\section*{Immortality of an aluminium bus: the path-voltage bound from stress data}

A wiring tree is immortal if electromigration never raises its tension to the value $\sigma_{\rm crit}$ at which a void nucleates. We bound the tension, infer the parameters of the bound from a test bus, and apply it to a second bus.

\subsection*{Model}

Branch $k$ has length $L_k$, cross-section $A_k$ and a constant conventional current density $j_k$, positive along its coordinate $x$. Currents enter at the nodes through contacts that block atoms. Temperature $T$, resistivity $\rho$, atomic volume $\Omega$, diffusivity $D$, effective modulus $B$ and effective charge number $Z^*$ are uniform; $Z^*>0$ means that atoms drift with the electrons. The hydrostatic stress $\sigma$, positive in tension, starts from a uniform thermal stress $\sigma_T<\sigma_{\rm crit}$. With the potential $V$ obeying $\partial_xV=-\rho j_k$, Korhonen's model for the atom flux $J$ reads
\begin{equation}
J=\frac{D}{k_BT}\,\partial_xu,\qquad \partial_t\sigma=B\Omega\,\partial_xJ,\qquad u=\sigma+\beta V,\qquad \beta=\frac{eZ^*}{\Omega},
\end{equation}
where $e$ is the elementary charge. At each node $u$ is continuous and the outgoing atom currents $A_kJ$ sum to zero.

\subsection*{The bound}

Since $V$ is constant in time, $\partial_tu=\kappa\,\partial_x^2u$ with $\kappa=DB\Omega/k_BT$. Let $w=\max(u-\sigma_T-\beta V_{\max},0)$, which vanishes at $t=0$. On integrating by parts the node terms cancel, leaving
\begin{equation}
\frac{d}{dt}\sum_kA_k\int\frac{w^2}{2}\,dx=-\kappa\sum_kA_k\int(\partial_xw)^2\,dx\le0 .
\end{equation}
Thus $w$ stays zero, and $\sigma-\sigma_T\le\beta(V_{\max}-V)$ at all times. The extremes of $V$ lie at nodes, so
\begin{equation}
\sigma_{\max}-\sigma_T\le\beta\rho P,\qquad P=\max_{\rm paths}\sum_{k\in\rm path}\pm j_kL_k ,
\label{eq:bound}
\end{equation}
with the plus sign where the path runs along $x$. Here $\rho P=V_{\max}-V_{\min}$ is the path voltage. Whatever the cross-sections, no void nucleates if
\begin{equation}
P<P_c=\frac{\sigma_{\rm crit}-\sigma_T}{\beta\rho}.
\label{eq:rule}
\end{equation}

In the stationary state $J$ vanishes on the end branches and, by node balance, throughout the tree, so $u$ is uniform. Conservation of atoms keeps the volume average of $\sigma$ at $\sigma_T$, whence
\begin{equation}
\sigma=\sigma_T+\beta(\bar V-V),\qquad \bar V=\frac{\sum_kA_kL_kV_k^{\rm mid}}{\sum_kA_kL_k},
\label{eq:stat}
\end{equation}
with $V_k^{\rm mid}$ the midpoint potential of branch $k$. Attaching a current-free branch at $V_{\max}$ leaves $P$ unchanged. Enlarging that branch drives $\bar V$ towards $V_{\max}$ and the stationary stress at $V_{\min}$ towards $\sigma_T+\beta\rho P$, so no bound in terms of $P$ alone that is smaller than \eqref{eq:bound} holds for all trees.

\subsection*{Data}

The following data are made for this exercise. A model aluminium bus has three segments in series, with opposing currents in neighbours; $x$ runs from node 0 to node 3.

\begin{center}
\begin{tabular}{cccc}
Nodes & $L_k$ ($\mu$m) & $A_k$ ($\mu$m$^2$) & $j_k$ (mA/$\mu$m$^2$)\\
\hline
0--1 & 40 & 0.5 & $4.0$\\
1--2 & 20 & 1.0 & $-3.0$\\
2--3 & 60 & 0.5 & $2.5$
\end{tabular}
\end{center}

All currents are multiplied by a factor $\lambda$, raised so slowly that \eqref{eq:stat} holds throughout. At $\lambda=1$ the stresses $\sigma_i$ at nodes 0 to 3 read 50, 225, 155 and 335 MPa, each with standard deviation $s=5$ MPa. The first void appears at node 3 at $\lambda_c=1.8$, with standard deviation $s_\lambda=0.1$. These five errors are independent; dimensions and currents are taken as error-free. We assume $\rho=0.03$ ohm\,$\mu$m and $\Omega=0.017$ nm$^3$, so the results belong to the model. The unknowns are $Z^*$, $\sigma_T$ and $\sigma_{\rm crit}$.

\subsection*{Inversion and errors}

With $V_3=0$, the potentials of nodes 0 to 2 at $\lambda=1$ are 7.5, 2.7 and 4.5 mV, and $\bar V=3.45$ mV. Put $d_i=\bar V-V_i$ and let $\langle\cdot\rangle$ denote the mean over the four nodes. By \eqref{eq:stat}, $\sigma_i$ is linear in $d_i$, and least squares gives
\begin{equation}
\beta=\frac1S\sum_i(d_i-\langle d\rangle)\sigma_i,\qquad S=\sum_i(d_i-\langle d\rangle)^2,\qquad \sigma_T=\langle\sigma\rangle-\beta\langle d\rangle .
\end{equation}
Nucleation at node 3 requires $\sigma_{\rm crit}=\sigma_T+\lambda_c\beta d_3$, so
\begin{equation}
\sigma_{\rm crit}=\langle\sigma\rangle+\beta(\lambda_cd_3-\langle d\rangle),\qquad P_c=\frac{\lambda_cd_3}{\rho}.
\end{equation}

The estimates $\langle\sigma\rangle$ and $\beta$ are linear in the readings, with weights $1/4$ and $(d_i-\langle d\rangle)/S$. Summing squared weights gives the variances $s^2/4$ and $s_\beta^2=s^2/S$. The products of the weights sum to zero, so the two estimates are uncorrelated. To first order in the errors, the variances of $\sigma_T$ and $\sigma_{\rm crit}$ and the standard deviation of $P_c$ are then
\begin{equation}
\begin{aligned}
s_T^2&=\frac{s^2}{4}+\langle d\rangle^2s_\beta^2,\\
s_{\rm crit}^2&=\frac{s^2}{4}+(\lambda_cd_3-\langle d\rangle)^2s_\beta^2+(\beta d_3s_\lambda)^2,\\
s_P&=P_c\,s_\lambda/\lambda_c .
\end{aligned}
\end{equation}
The fit has $\chi^2=2.7$ for two degrees of freedom and yields

\begin{center}
\begin{tabular}{ll}
$\beta$ & $38.0\pm0.9$ MPa/mV\\
$Z^*=\beta\Omega/e$ & $4.03\pm0.10$\\
$\sigma_T$ & $199.8\pm2.5$ MPa\\
$\sigma_{\rm crit}$ & $436\pm15$ MPa\\
$P_c$ & $207.0\pm11.5$ mA/$\mu$m
\end{tabular}
\end{center}

The threshold $\lambda_c$ supplies 81\% of the variance of $\sigma_{\rm crit}$ and all that of $P_c$, from which the stress readings cancel. Because $d_i\propto\rho$, changing the assumed parameters scales $Z^*$ as $\Omega/\rho$ and leaves $\sigma_T$, $\sigma_{\rm crit}$ and $P_c$ unchanged.

\subsection*{A bus of unknown cross-sections}

A second bus with the same material parameters and thermal stress has consecutive products $j_kL_k$ of $120$, $-80$ and $130$ mA/$\mu$m. The largest signed sum runs from end to end, $P=170$ mA/$\mu$m, and satisfies \eqref{eq:rule}; the unsigned sum, 330 mA/$\mu$m, would exceed $P_c$. The guaranteed stress margin and its variance are
\begin{equation}
M=\sigma_{\rm crit}-\sigma_T-\beta\rho P=\beta\rho(P_c-P),\qquad s_M^2=\rho^2\left[(P_c-P)^2s_\beta^2+\beta^2s_P^2\right],
\end{equation}
giving $M=42\pm13$ MPa. The second bus is therefore immortal in the model for any branch volumes, with $P$ lying 3.2 standard deviations below $P_c$. Exceeding $P_c$ does not imply a void: the test bus at $\lambda=1$ has $P=250$ mA/$\mu$m, yet its stationary tension stays below $\sigma_{\rm crit}$.

A constant gap of $\beta(V_{\max}-\bar V)=154$ MPa separates the bound $\sigma_T+\beta(V_{\max}-V)$ from the stationary stress \eqref{eq:stat}, both plotted along the test bus at $\lambda=1$ with the fitted $\beta$ and $\sigma_T$, together with the four readings. At node 3 the bound rises to 485 MPa, above $\sigma_{\rm crit}$, while the stationary stress is only 331 MPa. The stationary profile reaches $\sigma_{\rm crit}$ there only at $\lambda_c=1.8$, as the third curve shows.

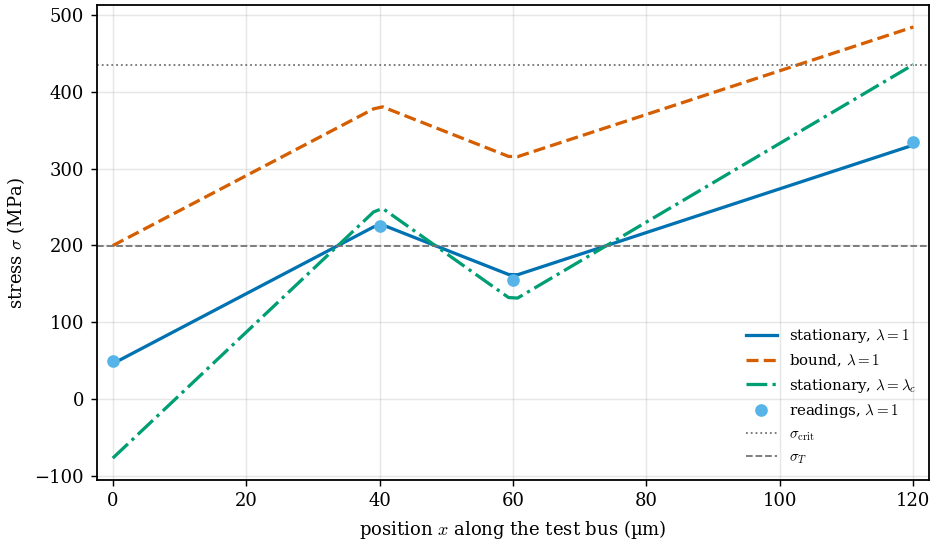

